# Momentum distribution of a hard-wall film state

A metal film on a semiconductor is modelled here as a box: an electron moves freely along the normal $z$ for $0<z<L$, with hard walls at both faces. Its normalised states are

$$\psi_n(z)=\sqrt{2/L}\,\sin k_nz,\qquad k_n=\frac{n\pi}{L},\qquad n=1,2,\dots$$

with $\psi_n=0$ outside. The conventions are

$$\varphi_n(k)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}\psi_n(z)\,e^{-ikz}\,dz,\qquad P_n(k)=|\varphi_n(k)|^2,\qquad p=\hbar k .$$

**Link to photoemission.** Let the in-plane motion be a plane wave with wave vector $\mathbf K$. Take a plane wave $e^{i(\mathbf K\cdot\mathbf R+kz)}$ in all space as the final state, and a uniform vector potential $\mathbf A$ parallel to the film with $\mathbf A\cdot\mathbf K\neq0$. Letting $\mathbf A\cdot\mathbf p$ act on the final state gives a matrix element proportional to $\hbar\,\mathbf A\cdot\mathbf K\,\varphi_n(k)$. At fixed $\mathbf K$ and $\mathbf A$, its square as a function of $k=k_z$ is therefore proportional to $P_n(k)$.

## Result

$$\boxed{P_n(k)=\frac{2k_n^2\,[1-(-1)^n\cos kL]}{\pi L\,(k^2-k_n^2)^2}}$$

- $P_n$ is continuous, with $P_n(\pm k_n)=L/(4\pi)$.
- $\langle k^2\rangle=k_n^2$.
- For large $|k|$, $k^4P_n(k)=\dfrac{2k_n^2}{\pi L}[1-(-1)^n\cos kL]+O(k^{-2})$, so $\langle p^4\rangle$ diverges.
- As $n\to\infty$, the distribution of $k/k_n$ tends to two points, $+1$ and $-1$, with weight $1/2$ each.

## Route 1: the walls as sources

**Amplitude.** On the whole line $\psi_n$ is continuous, but its slope jumps by $\sqrt{2/L}\,k_n$ at $z=0$ and by $-(-1)^n\sqrt{2/L}\,k_n$ at $z=L$. Each jump puts a delta function into the second derivative:

$$\psi_n''+k_n^2\psi_n=\sqrt{\tfrac{2}{L}}\,k_n\left[\delta(z)-(-1)^n\delta(z-L)\right].$$

The Fourier transform turns $\psi_n''$ into $-k^2\varphi_n$, hence

$$(k_n^2-k^2)\,\varphi_n(k)=\frac{k_n}{\sqrt{\pi L}}\left[1-(-1)^ne^{-ikL}\right].$$

Since $\psi_n$ is integrable, $\varphi_n$ is a continuous function. Division by $k_n^2-k^2$ therefore adds no delta functions at $\pm k_n$. With $|1-(-1)^ne^{-ikL}|^2=2[1-(-1)^n\cos kL]$, the boxed formula follows.

**Value at $k_n$.** Because $(-1)^n\cos kL=\cos[(k-k_n)L]$, the formula can be rewritten as

$$P_n(k)=\frac{L}{\pi}\left(\frac{k_n}{k+k_n}\right)^2\left(\frac{\sin u}{u}\right)^2,\qquad u=\frac{(k-k_n)L}{2}.$$

At $k\to k_n$ this gives $L/(4\pi)$. The value at $-k_n$ is the same because $P_n$ is even.

**Second moment.** The first derivative has jumps but no delta functions, so Parseval's theorem gives

$$\langle k^2\rangle=\int_0^L|\psi_n'|^2dz=\frac{2k_n^2}{L}\int_0^L\cos^2k_nz\,dz=k_n^2 .$$

**Tail and fourth moment.** Expanding $(k^2-k_n^2)^{-2}=k^{-4}+O(k^{-6})$ gives the stated tail. Its coefficient comes from the two slope jumps. For $|k|>k_n$ we have $k^4/(k^2-k_n^2)^2>1$, so

$$\int_{k_n<|k|<K}k^4P_n\,dk>\frac{4k_n^2}{\pi L}\left[K-k_n-\frac{(-1)^n\sin KL}{L}\right],$$

which grows without bound as $K\to\infty$. Hence $\langle p^4\rangle=\hbar^4\int k^4P_n\,dk$ diverges.

**Large $n$.** Choose $0<\varepsilon<1$. Since $1-(-1)^n\cos kL\le2$, the substitution $k=k_nt$ bounds the weight with $\big||k|-k_n\big|\ge\varepsilon k_n$ by

$$\frac{4}{\pi^2n}\int_{||t|-1|\ge\varepsilon}\frac{dt}{(t^2-1)^2}.$$

The integral is finite and independent of $n$, so the bound tends to zero. By symmetry, the windows around $+k_n$ and $-k_n$ each keep half of the weight.

## Route 2: the overlap of the state with its shifted copy

**Overlap.** Define $C(s)=\int\psi_n(z)\psi_n(z+s)\,dz$. It is even and vanishes for $|s|\ge L$. For $0\le s\le L$, the product formula for sines gives

$$C(s)=\frac1L\int_0^{L-s}\left[\cos k_ns-\cos(2k_nz+k_ns)\right]dz=\left(1-\frac sL\right)\cos k_ns+\frac{\sin k_ns}{k_nL}.$$

Substituting $z'=z+s$ in the double integral for $|\varphi_n|^2$ yields

$$P_n(k)=\frac1{2\pi}\int_{-L}^{L}C(s)e^{-iks}ds=\frac1\pi\int_0^LC(s)\cos ks\,ds .$$

**Distribution.** Differentiation gives $C'=-k_n(1-s/L)\sin k_ns$ and

$$C''+k_n^2C=\frac{2k_n}{L}\sin k_ns,\qquad 0<s<L .$$

Multiply by $\cos ks$ and integrate over $0<s<L$. The boundary terms from two integrations by parts vanish, because $C'(0)=C'(L)=C(L)=0$. Thus

$$(k_n^2-k^2)\,\pi P_n(k)=\frac{2k_n}{L}J,\qquad J=\int_0^L\sin k_ns\,\cos ks\,ds .$$

Two integrations by parts in $J$ give $(k_n^2-k^2)J=k_n[1-(-1)^n\cos kL]$. Eliminating $J$ reproduces the boxed formula for $k\ne\pm k_n$.

**Value at $k_n$.** An integral of a continuous function over a finite range depends continuously on $k$, so $P_n$ is continuous. At $k=k_n$ the oscillating parts integrate to zero, leaving

$$P_n(k_n)=\frac1\pi\int_0^L\frac12\left(1-\frac sL\right)ds=\frac{L}{4\pi}.$$

**Moments and tail.** The formula shows that $P_n$ and $k^2P_n$ are integrable. The inverse transform $C(s)=\int P_n(k)e^{iks}dk$ may then be differentiated twice under the integral, and

$$\langle k^2\rangle=-C''(0)=k_n^2 .$$

The functions $C$, $C'$ and $C''$ are continuous on the whole line. The third derivative jumps by $4k_n^2/L$ at $s=0$ and by $-2(-1)^nk_n^2/L$ at each of $s=\pm L$. Transforming the fourth derivative gives

$$2\pi k^4P_n(k)=\frac{4k_n^2}{L}\left[1-(-1)^n\cos kL\right]+\int_{-L}^{L}C''''_{\rm reg}(s)e^{-iks}ds,$$

where "reg" denotes the derivative between the jumps. The last integral tends to zero by the Riemann–Lebesgue lemma, which gives the leading tail; expanding the boxed formula gives the $O(k^{-2})$ remainder. A finite $\int k^4P_n\,dk$ would make $C'''$ continuous at $s=0$. Its jump there proves that $\langle p^4\rangle$ diverges.

**Large $n$.** The characteristic function of $t=k/k_n$ is

$$C(\tau/k_n)=\left(1-\frac{|\tau|}{n\pi}\right)\cos\tau+\frac{\sin|\tau|}{n\pi}\;\longrightarrow\;\cos\tau$$

for every fixed $\tau$ as $n\to\infty$. Since $\cos\tau$ belongs to weights $1/2$ at $t=\pm1$, Lévy's continuity theorem gives the stated limit.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Input from the box | the wave equation inside, continuity, and the slopes at the walls | the explicit sine function on the whole interval |
| Mathematics | derivatives of distributions, Parseval's theorem | Fourier inversion, Riemann–Lebesgue lemma, Lévy's theorem |
| Direct output | the amplitude $\varphi_n$ with its phase | the distribution $P_n$, without a phase |
| Origin of the tail | slope jumps of $\psi_n$ | jumps of $C'''$ |

Both routes assume hard walls, free motion between them and a state that is zero outside. Both let $k$ run over the whole real line.

The divergence concerns $p^4$ on that line. The box Hamiltonian $H$ acts between the walls and satisfies $H\psi_n=E_n\psi_n$, so $\langle H^2\rangle=E_n^2$ is finite. Hence $\langle p^4\rangle$ must not be replaced by $4m^2\langle H^2\rangle$, where $m$ is the electron's mass in the box.

## Reading a $k_z$ profile

**One lobe or two.** For $n=1$, the product formula for the cosine gives

$$P_1(k)=\frac{4L}{\pi^3}\prod_{m=2}^{\infty}\left[1-\frac{k^2L^2}{(2m-1)^2\pi^2}\right]^2 .$$

Every factor falls as $|k|$ grows from 0 to $3\pi/L$, so the central lobe has one maximum, at $k=0$. For $n\ge2$, the lobe around $k_n$ is bounded by zeros at $k_n\pm2\pi/L$, and a mirror lobe surrounds $-k_n$. At fixed $L$ the lobe width $4\pi/L$ does not shrink with $n$; the ratio of width to $k_n$ is $4/n$.

**Position of the maximum.** For $n\ge2$, setting the derivative of $\ln P_n$ to zero inside the lobe gives

$$\cot u-\frac1u=\frac1{u+n\pi},\qquad -\pi<u<\pi .$$

The series $\cot u-1/u=-\sum_{m\ge1}2u/(m^2\pi^2-u^2)$ has slope at most $-1/3$, while the right side has slope above $-1/\pi^2$. The difference of the two sides thus falls steadily, from $+\infty$ to $-\infty$, and there is one root. At $u=0$ the difference is already negative, so the maximum lies below $k_n$. For large $n$, $u=-3/(n\pi)+O(n^{-3})$ and

$$\frac{k_{\max}}{k_n}=1-\frac{6}{(n\pi)^2}+O(n^{-4}).$$

For a model film with $L=$ 3 nm:

| $n$ | $k_n$ (nm$^{-1}$) | $k_{\max}$ (nm$^{-1}$) | $k_{\max}/k_n$ | $1-6/(n\pi)^2$ |
|---|---|---|---|---|
| 2 | 2.094 | 1.754 | 0.8375 | 0.8480 |
| 4 | 4.189 | 4.027 | 0.9614 | 0.9620 |
| 8 | 8.378 | 8.298 | 0.9905 | 0.9905 |

In this model, equating the maximum with $k_n$ underestimates the box wave number. Solving the equation for $u$ removes that error.

The plot below shows the lobe around $k_n$ for $n=2$, 4 and 8, with $k$ measured from $k_n$ in units of $\pi/L$ and $P_n$ divided by $L$, so that the curves hold for any film thickness. All three lobes end at the same zeros and cross at $k=k_n$, but each has its maximum to the left of that line. The shift is largest for $n=2$ and shrinks as $n$ grows, while the lobe becomes more symmetric.

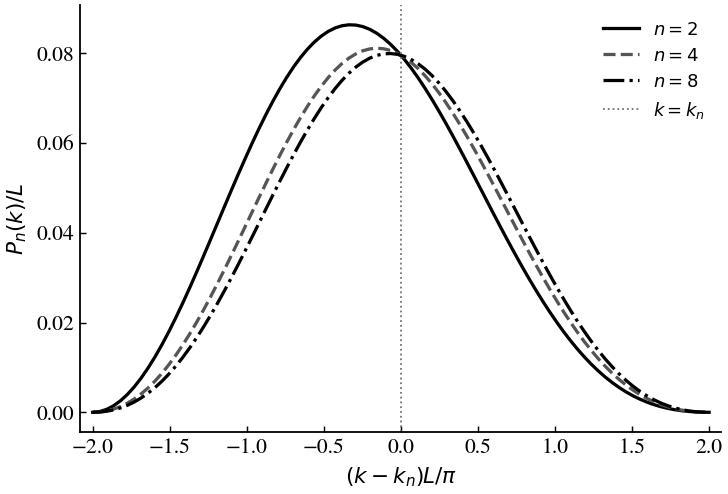

